\section{Cusp and decay of the Thomas--Fermi--Weizs\"acker density: the Li$^+$ ion}

\subsection*{Problem}

Orbital-free theory replaces the non-interacting kinetic energy by an explicit functional of the electron density $n(\mathbf r)$. In the TF$\lambda$W model this functional is the Thomas--Fermi term plus $\lambda$ times the von Weizs\"acker term, with $\lambda>0$. Consider a nonrelativistic two-electron ion in its singlet ground state, with a fixed point nucleus of charge $Ze$ at the origin. Let $m$ be the electron mass and $q^2=e^2/4\pi\varepsilon_0$, so that the Bohr radius and the hartree are
\begin{equation}
a_0=\frac{\hbar^2}{mq^2}=0.05292\ \mathrm{nm},\qquad
E_{\mathrm h}=\frac{q^2}{a_0}=\frac{\hbar^2}{ma_0^2}=27.21\ \mathrm{eV}.
\end{equation}
The energy of the model is
\begin{equation}
E[n]=T_{\mathrm{TF}}+\lambda T_{\mathrm W}+V+J ,
\label{eq:energy}
\end{equation}
with the kinetic terms
\begin{equation}
T_{\mathrm{TF}}=C_{\mathrm{TF}}\int n^{5/3}\,d^3r,\qquad
T_{\mathrm W}=\frac{\hbar^2}{8m}\int\frac{|\nabla n|^2}{n}\,d^3r ,
\end{equation}
where $C_{\mathrm{TF}}=\frac{3}{10}(3\pi^2)^{2/3}\hbar^2/m=2.871\,E_{\mathrm h}a_0^2$, and the potential terms
\begin{equation}
V=-Zq^2\int\frac{n}{r}\,d^3r,\qquad
J=\frac{q^2}{4}\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
The term $J$ is the sum of the Hartree and exchange energies: for two electrons in one spatial orbital, exchange cancels half of the Hartree energy. The model contains no correlation energy. Potentials are taken to vanish at infinity.

The density minimizes Eq.~\eqref{eq:energy} under the constraint $\int n\,d^3r=N$, whose Lagrange multiplier is the chemical potential $\mu$. Take as premises that this density is spherical, that it is positive and twice continuously differentiable for $r>0$, that it tends to zero at infinity, that $T_{\mathrm W}$ is finite, and that $\mu<0$. The data for Li$^+$ are
\begin{equation}
Z=3,\qquad N=2,\qquad \lambda=1.
\end{equation}
Keep $\lambda$ general in the derivations.

\begin{enumerate}
\item[(a)] Derive the Euler equation for $\phi=\sqrt n$.
\item[(b)] Show that $n(0)$ is finite and nonzero, and find $n'(0)/n(0)$, where the prime denotes the radial derivative. For which $\lambda$ does Kato's cusp condition hold?
\item[(c)] Find the form of $n(r)$ at large $r$ in terms of $\mu$. Can the density be a single exponential?
\item[(d)] Estimate $\mu$ by minimizing the energy over the trial densities
\begin{equation}
n(r)\propto g(\zeta r)^2,\qquad g(x)=e^{-x}+c\,e^{-sx},
\label{eq:trial}
\end{equation}
with $s=4$, $\zeta>0$ and $0\le c\le1$. With this estimate, evaluate the parameters of the tail and the factor by which its leading form falls between $r_1=0.3$ nm and $r_2=0.4$ nm.
\item[(e)] Delete the Thomas--Fermi term, keeping $\lambda=1$. What happens to the cusp and to the tail?
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The Euler equation}

With $n=\phi^2$ we have $\nabla n=2\phi\nabla\phi$, and the kinetic terms become
\begin{equation}
T_{\mathrm W}=\frac{\hbar^2}{2m}\int|\nabla\phi|^2\,d^3r,\qquad
T_{\mathrm{TF}}=C_{\mathrm{TF}}\int\phi^{10/3}\,d^3r .
\end{equation}
Let $\phi$ change by a smooth $\delta\phi$ that vanishes near the origin and outside a large sphere. One integration by parts in $T_{\mathrm W}$ gives, to first order,
\begin{equation}
\delta(E-\mu N)=2\int\delta\phi\left[-\frac{\lambda\hbar^2}{2m}\nabla^2+\frac53C_{\mathrm{TF}}\,n^{2/3}+v_{\mathrm{KS}}-\mu\right]\phi\,d^3r .
\end{equation}
Here the Kohn--Sham potential is the functional derivative of $V+J$,
\begin{equation}
v_{\mathrm{KS}}(r)=-\frac{Zq^2}{r}+\frac12v_{\mathrm H}(r),\qquad
v_{\mathrm H}(r)=4\pi q^2\int_0^\infty\frac{n(t)\,t^2}{\max(r,t)}\,dt ,
\label{eq:vks}
\end{equation}
and we have used the fact that the angular average of $1/|\mathbf r-\mathbf r'|$ is the reciprocal of the larger radius. The variation has to vanish for arbitrary $\delta\phi$, so for $r>0$
\begin{equation}
\left[-\frac{\lambda\hbar^2}{2m}\nabla^2+\frac53C_{\mathrm{TF}}\,n^{2/3}+v_{\mathrm{KS}}\right]\sqrt n=\mu\sqrt n .
\label{eq:euler}
\end{equation}
This has the form of a Schr\"odinger equation for a particle of mass $m/\lambda$ in a potential that depends on the solution.

Collect the two repulsive terms in a positive potential energy $w$, and introduce an inverse length $\kappa$:
\begin{equation}
w(r)=\frac53C_{\mathrm{TF}}\,n^{2/3}+\frac12v_{\mathrm H},\qquad
\kappa=\sqrt{\frac{-2m\mu}{\lambda\hbar^2}}=\frac1{a_0}\sqrt{\frac{-2\mu}{\lambda E_{\mathrm h}}} .
\label{eq:kappa}
\end{equation}
For a spherical function $\nabla^2\phi=r^{-2}(r^2\phi')'$. Multiplying Eq.~\eqref{eq:euler} by $2m/\lambda\hbar^2$ and using $mq^2/\hbar^2=1/a_0$, we obtain
\begin{equation}
(r^2\phi')'=r^2Q\,\phi,\qquad
Q(r)=\kappa^2-\frac{2Z}{\lambda a_0r}+\frac{2m\,w(r)}{\lambda\hbar^2}.
\label{eq:radial}
\end{equation}
Each term of $Q$ is an inverse squared length. Both limits of the density follow from this equation.

\subsubsection*{(b) The density at the nucleus}

Because $w$ contains the unknown density, we first need a bound on its growth near the origin. The integral
\begin{equation}
D=\int_0^\infty r^2\phi'^{\,2}\,dr=\frac{m\,T_{\mathrm W}}{2\pi\hbar^2}
\end{equation}
is finite by premise. Since $\phi$ vanishes at infinity, the Cauchy--Schwarz inequality gives
\begin{equation}
n(r)=\left(\int_r^\infty\phi'\,dt\right)^2
\le\int_r^\infty t^2\phi'^{\,2}\,dt\int_r^\infty\frac{dt}{t^2}\le\frac Dr .
\label{eq:bound}
\end{equation}
The Thomas--Fermi potential therefore grows no faster than $r^{-2/3}$. The Hartree potential is bounded by $v_{\mathrm H}(0)=4\pi q^2\int_0^\infty n\,t\,dt$, which is finite by Eq.~\eqref{eq:bound} and the normalization. Hence $rw\to0$ as $r\to0$, and
\begin{equation}
\lim_{r\to0}rQ(r)=-\frac{2Z}{\lambda a_0}.
\label{eq:Qlimit}
\end{equation}
In particular, $|Q|\le K/r$ near the origin for some constant $K$.

By Eqs.~\eqref{eq:bound} and \eqref{eq:Qlimit}, the right side of the radial equation \eqref{eq:radial} is $O(r^{1/2})$. It is integrable at the origin, so $r^2\phi'$ has a limit there. A nonzero limit would mean $\phi'\propto r^{-2}$ and would make $D$ diverge. The limit is thus zero, and one integration yields
\begin{equation}
\phi'(r)=\frac1{r^2}\int_0^r t^2\,Q(t)\,\phi(t)\,dt .
\label{eq:first}
\end{equation}
This shows that $\phi'=O(r^{-1/2})$, which is again integrable. Consequently $\phi$ has a finite limit $\phi(0)$, and $n(0)$ is finite.

To see that the limit is not zero, let $M(r)$ be the maximum of $\phi$ on $[0,r]$. Equation~\eqref{eq:first} gives $|\phi'|\le KM(r)/2$ on that interval. If $\phi(0)$ were zero, it would follow that $M(r)\le KrM(r)/2$, and therefore $M(r)=0$ for small $r$. This contradicts the positivity of the density.

Now let $r\to0$ in Eq.~\eqref{eq:first}. By Eq.~\eqref{eq:Qlimit} the integrand is $-2Z\phi(0)\,t/\lambda a_0+o(t)$, and $\int_0^r t\,dt=r^2/2$, so that $\phi'(0)=-Z\phi(0)/\lambda a_0$. Since $n'/n=2\phi'/\phi$,
\begin{equation}
\frac{n'(0)}{n(0)}=-\frac{2Z}{\lambda a_0}.
\label{eq:cusp}
\end{equation}
Neither $C_{\mathrm{TF}}$, nor the electron repulsion, nor $\mu$ appears in this result. The $1/r$ singularity of the nuclear attraction is cancelled by the term $-(\lambda\hbar^2/m)\phi'/r$ of the kinetic operator, and this balance sets the slope.

Kato's theorem states that, for a bound eigenstate of the nonrelativistic Coulomb Hamiltonian with a fixed point nucleus, the spherically averaged density obeys $n'(0)=-(2Z/a_0)\,n(0)$. Equation~\eqref{eq:cusp} agrees with it if and only if $\lambda=1$. For Li$^+$ with $\lambda=1$,
\begin{equation}
\frac{n'(0)}{n(0)}=-6\,a_0^{-1}=-113\ \mathrm{nm}^{-1},
\label{eq:cuspnumber}
\end{equation}
which is Kato's value. The choices $\lambda=1/5$ and $\lambda=1/9$ would give $-30\,a_0^{-1}$ and $-54\,a_0^{-1}$ for the same nucleus.

\subsubsection*{(c) The density far from the nucleus}

With $u=r\phi$, Eq.~\eqref{eq:radial} becomes
\begin{equation}
u''=Q\,u .
\label{eq:u}
\end{equation}
As $r\to\infty$ the density vanishes, and $v_{\mathrm H}\le Nq^2/r$ by Eq.~\eqref{eq:vks}. Thus $w\to0$ and $Q\to\kappa^2$. Choose any $k$ with $0<k<\kappa$, and a radius $R$ beyond which $Q>k^2$. There $u$ is positive, convex and square integrable, so it decreases to zero. The difference $f=u-u(R)e^{-k(r-R)}$ vanishes at $R$ and at infinity, and it satisfies $f''>k^2f$. It cannot have a positive maximum, at which $f''$ would have to be nonpositive. Hence $f\le0$, and the density decays at least exponentially.

This preliminary bound determines the long-range part of $w$. The Thomas--Fermi potential, being proportional to $n^{2/3}$, decays exponentially. The Hartree potential can be rewritten as
\begin{equation}
v_{\mathrm H}(r)=\frac{Nq^2}{r}-4\pi q^2\int_r^\infty n(t)\,t\left(\frac tr-1\right)dt ,
\end{equation}
and the remaining integral decays exponentially too. Apart from such terms,
\begin{equation}
Q(r)=\kappa^2-\frac{2Z_\infty}{\lambda a_0r},\qquad Z_\infty=Z-\frac N2 .
\label{eq:Qfar}
\end{equation}
For Li$^+$, $Z_\infty=2$: the nuclear charge is screened by one electron.

Now consider the function $y=r^\nu e^{-\kappa r}$. Differentiating twice gives
\begin{equation}
\frac{y''}{y}=\kappa^2-\frac{2\kappa\nu}{r}+\frac{\nu(\nu-1)}{r^2}.
\end{equation}
The constant term agrees with that of Eq.~\eqref{eq:Qfar}, and the $1/r$ terms agree if
\begin{equation}
\nu=\frac{Z_\infty}{\lambda\kappa a_0}.
\label{eq:nu}
\end{equation}
With this choice $Q-y''/y=O(r^{-2})$. We can then use the theorem of asymptotic integration: if the coefficients of two equations of the form \eqref{eq:u} tend to the same positive constant and their difference is integrable at infinity, the ratio of their decaying solutions tends to a nonzero constant. The relative deviation from that constant is of the order of the integral of the absolute difference from $r$ to infinity, here $O(1/r)$. Since $n=u^2/r^2$,
\begin{equation}
n(r)=B\left(\frac r{a_0}\right)^{2\nu-2}e^{-2\kappa r}\left[1+O\!\left(\frac{a_0}{r}\right)\right],
\label{eq:tail}
\end{equation}
where $B$ is a positive constant with the dimension of a density. The exponential rate $2\kappa=2\sqrt{-2m\mu/\lambda\hbar^2}$ is set by $\mu/\lambda$. The Coulomb tail of the Kohn--Sham potential supplies the factor $r^{2\nu}$; the remaining $r^{-2}$ comes from $n=u^2/r^2$.

To compare the two ends of the density, multiply Eq.~\eqref{eq:euler} by $\phi$ and integrate over space:
\begin{equation}
N\mu=\int\phi\left[-\frac{\lambda\hbar^2}{2m}\nabla^2-\frac{Zq^2}{r}\right]\phi\,d^3r+\int w\,n\,d^3r .
\label{eq:rayleigh}
\end{equation}
The operator in brackets is a hydrogen-like Hamiltonian with mass $m/\lambda$, whose lowest eigenvalue is $-Z^2E_{\mathrm h}/2\lambda$. The variational principle and the positivity of $w$ then give
\begin{equation}
\mu>-\frac{Z^2}{2\lambda}E_{\mathrm h},\qquad\text{that is,}\qquad
\kappa<\frac{Z}{\lambda a_0}.
\label{eq:inequality}
\end{equation}
For Li$^+$ these bounds read $\mu>-4.50\,E_{\mathrm h}$ and $\kappa<3\,a_0^{-1}$. The logarithm of the density falls more steeply at the nucleus than in the tail, so no single exponential solves the Euler equation. The trial function \eqref{eq:trial} allows for this through its second, shorter-ranged term.

\subsubsection*{(d) The chemical potential and the tail of Li$^+$}

The normalized trial density is
\begin{equation}
n(r)=\frac{N\zeta^3}{4\pi I_0}\,g(\zeta r)^2,\qquad I_0=\int_0^\infty x^2g^2\,dx ,
\end{equation}
where $\zeta$ is an inverse length and $x=\zeta r$ is a pure number. Its square factor is a sum of three exponentials, $g^2=\sum_i d_i\,e^{-p_ix}$, with weights $(d_1,d_2,d_3)=(1,2c,c^2)$ and exponents $(p_1,p_2,p_3)=(2,1+s,2s)$. From $\int_0^\infty x^je^{-px}dx=j!/p^{j+1}$ we find
\begin{equation}
\begin{aligned}
I_0&=\frac14+\frac{4c}{(1+s)^3}+\frac{c^2}{4s^3},\\
I_{\mathrm W}&=\int_0^\infty x^2\left(\frac{dg}{dx}\right)^2dx=\frac14+\frac{4cs}{(1+s)^3}+\frac{c^2}{4s},\\
I_V&=\int_0^\infty x\,g^2\,dx=\frac14+\frac{2c}{(1+s)^2}+\frac{c^2}{4s^2}.
\end{aligned}
\end{equation}
For the Thomas--Fermi term write $g^{10/3}=e^{-10x/3}\,[1+c\,e^{-(s-1)x}]^{10/3}$. The binomial series converges absolutely and uniformly for $0\le c\le1$, and integration term by term gives
\begin{equation}
I_{\mathrm{TF}}=\int_0^\infty x^2g^{10/3}\,dx
=\sum_{j=0}^\infty\binom{10/3}{j}\frac{2c^{\,j}}{\left[10/3+j(s-1)\right]^3}.
\end{equation}
For the repulsion, split the double radial integral into the regions $x'>x$ and $x'<x$. For one pair of exponentials the first region contributes
\begin{equation}
\int_0^\infty x^2e^{-p_ix}\int_x^\infty x'e^{-p_jx'}dx'\,dx=\frac{2(p_i+4p_j)}{p_j^2\,(p_i+p_j)^4},
\end{equation}
and the second contributes the same with $i$ and $j$ interchanged. Adding them,
\begin{equation}
\begin{aligned}
I_J&=\int_0^\infty\!\!\int_0^\infty\frac{x^2g(x)^2\,x'^{\,2}g(x')^2}{\max(x,x')}\,dx\,dx'\\
&=\sum_{i,j=1}^3d_id_j\,\frac{2\,(p_i^2+3p_ip_j+p_j^2)}{p_i^2\,p_j^2\,(p_i+p_j)^3}.
\end{aligned}
\end{equation}

In terms of the pure number $\eta=\zeta a_0$, the four energies are
\begin{equation}
\lambda T_{\mathrm W}=t_{\mathrm W}\eta^2E_{\mathrm h},\quad
T_{\mathrm{TF}}=t_{\mathrm{TF}}\eta^2E_{\mathrm h},\quad
V=-b_V\eta E_{\mathrm h},\quad
J=b_J\eta E_{\mathrm h},
\end{equation}
with coefficients that depend on $c$:
\begin{equation}
\begin{aligned}
t_{\mathrm W}&=\frac{\lambda NI_{\mathrm W}}{2I_0}, &
t_{\mathrm{TF}}&=\frac3{10}\left(\frac{3\pi}{4}\right)^{2/3}\frac{N^{5/3}I_{\mathrm{TF}}}{I_0^{5/3}},\\
b_V&=\frac{ZNI_V}{I_0}, &
b_J&=\frac{N^2I_J}{4I_0^2}.
\end{aligned}
\end{equation}
At fixed $c$ the total energy is a parabola in $\eta$. The position and value of its minimum are
\begin{equation}
\eta=\frac{b_V-b_J}{2(t_{\mathrm W}+t_{\mathrm{TF}})},\qquad
E(c)=-\frac{(b_V-b_J)^2}{4(t_{\mathrm W}+t_{\mathrm{TF}})}\,E_{\mathrm h}.
\label{eq:minimum}
\end{equation}
Numerical minimization of $E(c)$ over the remaining variable gives $c=0.827$. At this point $t_{\mathrm W}=1.428$, $t_{\mathrm{TF}}=1.179$, $b_V=7.026$ and $b_J=0.6810$, so that $\zeta=1.217\,a_0^{-1}$ and $E=-3.861\,E_{\mathrm h}$. This energy is an upper bound on the minimum of Eq.~\eqref{eq:energy}.

The chemical potential follows from Eq.~\eqref{eq:rayleigh}. Its first integral is $\lambda T_{\mathrm W}+V$, the surface terms vanishing by parts (b) and (c), and its second is $\frac53T_{\mathrm{TF}}+2J$. Thus
\begin{equation}
\mu=\frac1N\left(\lambda T_{\mathrm W}+\frac53T_{\mathrm{TF}}+V+2J\right).
\label{eq:mu}
\end{equation}
The same expression is the Lagrange multiplier of the restricted minimization. At fixed $\zeta$ and $c$, and with the functional \eqref{eq:energy} unchanged, the four energies scale as $N$, $N^{5/3}$, $N$ and $N^2$, so Eq.~\eqref{eq:mu} equals $\partial E/\partial N$. The changes of $\zeta$ and $c$ with $N$ do not contribute to first order, because $E$ is stationary in both.

The table lists the results for a single exponential (A), for the optimized two-term density (B), and for the optimized two-term density without the Thomas--Fermi term (C), which is needed in part (e). The central values of the trial densities are
\begin{equation}
n(0)=\frac{N\zeta^3(1+c)^2}{4\pi I_0},\qquad
\frac{n'(0)}{n(0)}=-2\zeta\,\frac{1+cs}{1+c}.
\end{equation}
The last two rows are obtained by inserting each estimate of $\mu$ into Eqs.~\eqref{eq:kappa} and \eqref{eq:nu}.

\begin{center}
\begin{tabular}{lccc}
\hline
 & A: $c=0$ & B: $c$ optimized & C: $C_{\mathrm{TF}}=0$ \\
\hline
$c$ & 0 & 0.827 & 0.117 \\
$\zeta a_0$ & 1.401 & 1.217 & 2.628 \\
$\lambda T_{\mathrm W}/E_{\mathrm h}$ & 1.964 & 2.115 & 7.232 \\
$T_{\mathrm{TF}}/E_{\mathrm h}$ & 1.802 & 1.746 & 0 \\
$V/E_{\mathrm h}$ & $-8.408$ & $-8.550$ & $-16.125$ \\
$J/E_{\mathrm h}$ & 0.876 & 0.829 & 1.661 \\
$E/E_{\mathrm h}$ & $-3.766$ & $-3.861$ & $-7.232$ \\
$\mu/E_{\mathrm h}$ & $-0.844$ & $-0.934$ & $-2.785$ \\
trial $a_0^3\,n(0)$ & 1.75 & 3.43 & 14.19 \\
trial $a_0\,n'(0)/n(0)$ & $-2.80$ & $-5.74$ & $-6.90$ \\
$\kappa a_0$ & 1.30 & 1.37 & 2.36 \\
$2\nu-2$ & $1.08$ & $0.93$ & $-0.31$ \\
\hline
\end{tabular}
\end{center}

The trial densities are not solutions of the Euler equation, and no cusp condition was imposed on them. Their slopes at the origin therefore need not equal Eq.~\eqref{eq:cuspnumber}, and their own decay constant $\zeta$ need not equal $\kappa$. In going from A to B the energy falls by $0.095\,E_{\mathrm h}$, and the amount by which the magnitude of the slope falls short of the derived value shrinks from 53 to 4.3 percent.

How well can a trial density follow the different slopes required at the nucleus and in the tail? The figure shows the logarithmic slope $a_0\,n'(r)/n(r)$ of densities A and B for $Z=3$, $N=2$, $\lambda=1$ and $s=4$, together with the cusp value $-6$ and the large-$r$ limit $-2\kappa a_0=-2.73$ obtained from the estimate of $\mu$ in column B. The single exponential keeps the slope $-2.80$ everywhere and misses the cusp, whereas the two-term density starts near it, at $-5.74$, and levels off at $-2\zeta a_0=-2.43$, somewhat less steep than the tail limit.

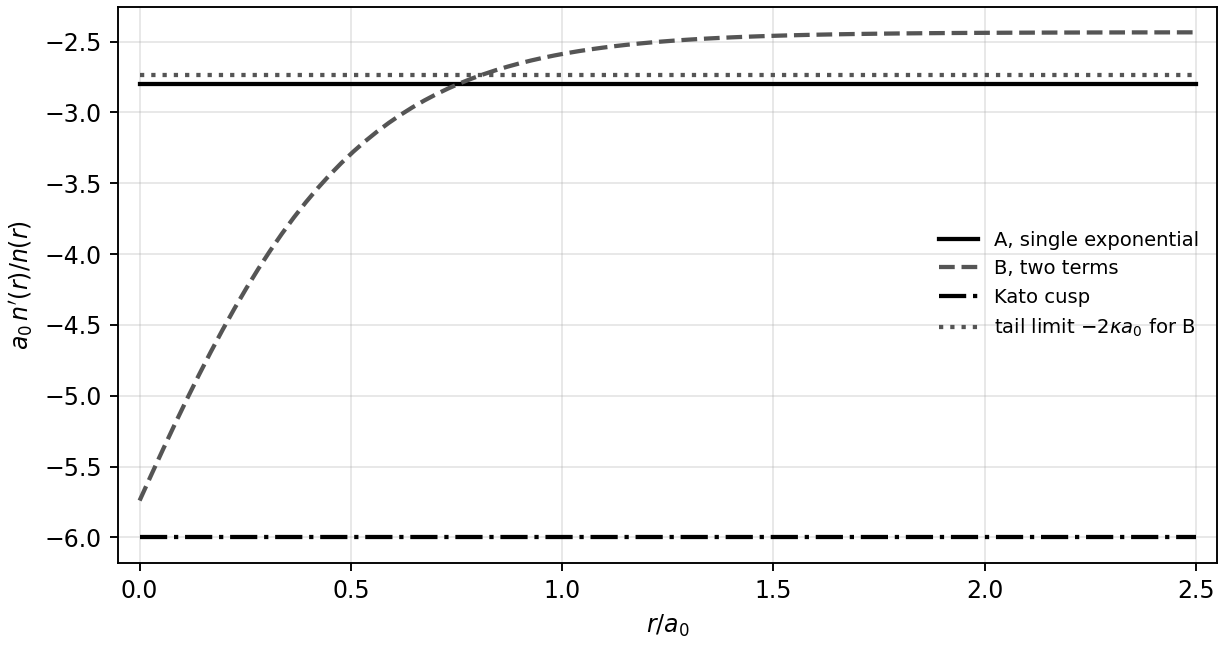

Column B gives the estimate
\begin{equation}
\mu=-0.934\,E_{\mathrm h}=-25.4\ \mathrm{eV},
\end{equation}
which is negative and obeys the bound \eqref{eq:inequality}. With it,
\begin{equation}
\kappa=1.37\,a_0^{-1}=25.8\ \mathrm{nm}^{-1},\qquad
\nu=1.46,
\end{equation}
and the leading form of the tail \eqref{eq:tail} is
\begin{equation}
n(r)\simeq B\left(\frac r{a_0}\right)^{0.93}\exp\left(-2.73\,\frac r{a_0}\right).
\end{equation}
Between the two given radii this form falls by the factor
\begin{equation}
\frac{n(r_1)}{n(r_2)}\simeq\left(\frac{r_1}{r_2}\right)^{2\nu-2}e^{2\kappa(r_2-r_1)}
=0.766\times175=134.
\end{equation}
These numbers for the tail rest on the trial estimate of $\mu$, whereas the cusp \eqref{eq:cuspnumber} follows from $Z$ and $\lambda$ alone.

\subsubsection*{(e) The ion without the Thomas--Fermi term}

The Kohn--Sham ground state of a two-electron singlet has one doubly occupied, nodeless orbital, $\psi=\sqrt{n/2}$. Its kinetic energy is
\begin{equation}
T_s=2\,\frac{\hbar^2}{2m}\int|\nabla\psi|^2\,d^3r=\frac{\hbar^2}{2m}\int|\nabla\sqrt n|^2\,d^3r=T_{\mathrm W}.
\end{equation}
For Li$^+$ at $\lambda=1$, the model functional therefore exceeds the non-interacting kinetic energy by the whole of $T_{\mathrm{TF}}$. Deleting that term turns Eq.~\eqref{eq:euler} into the exchange-only Kohn--Sham equation for $\psi$, with $\mu$ as its orbital energy.

The arguments of parts (b) and (c) remain valid for $C_{\mathrm{TF}}=0$. The cusp of the solution is still $n'(0)/n(0)=-6\,a_0^{-1}$, and the tail still has the form \eqref{eq:tail} with $Z_\infty=2$. The chemical potential changes. Setting $t_{\mathrm{TF}}=0$ in Eq.~\eqref{eq:minimum} and minimizing again gives column C, with
\begin{equation}
\mu=-2.79\,E_{\mathrm h}=-75.8\ \mathrm{eV},\qquad
\kappa=2.36\,a_0^{-1}=44.6\ \mathrm{nm}^{-1}.
\end{equation}
Now $\kappa a_0$ exceeds $Z_\infty/\lambda$, so the power of $r$ in the tail is negative, $2\nu-2=-0.31$. Within the trial family, the Thomas--Fermi term raises the chemical potential by $50.4$ eV and lengthens the decay length $1/2\kappa$ of the density from 0.0112 nm to 0.0194 nm, a factor of 1.73, while the solutions of both Euler equations satisfy Kato's condition.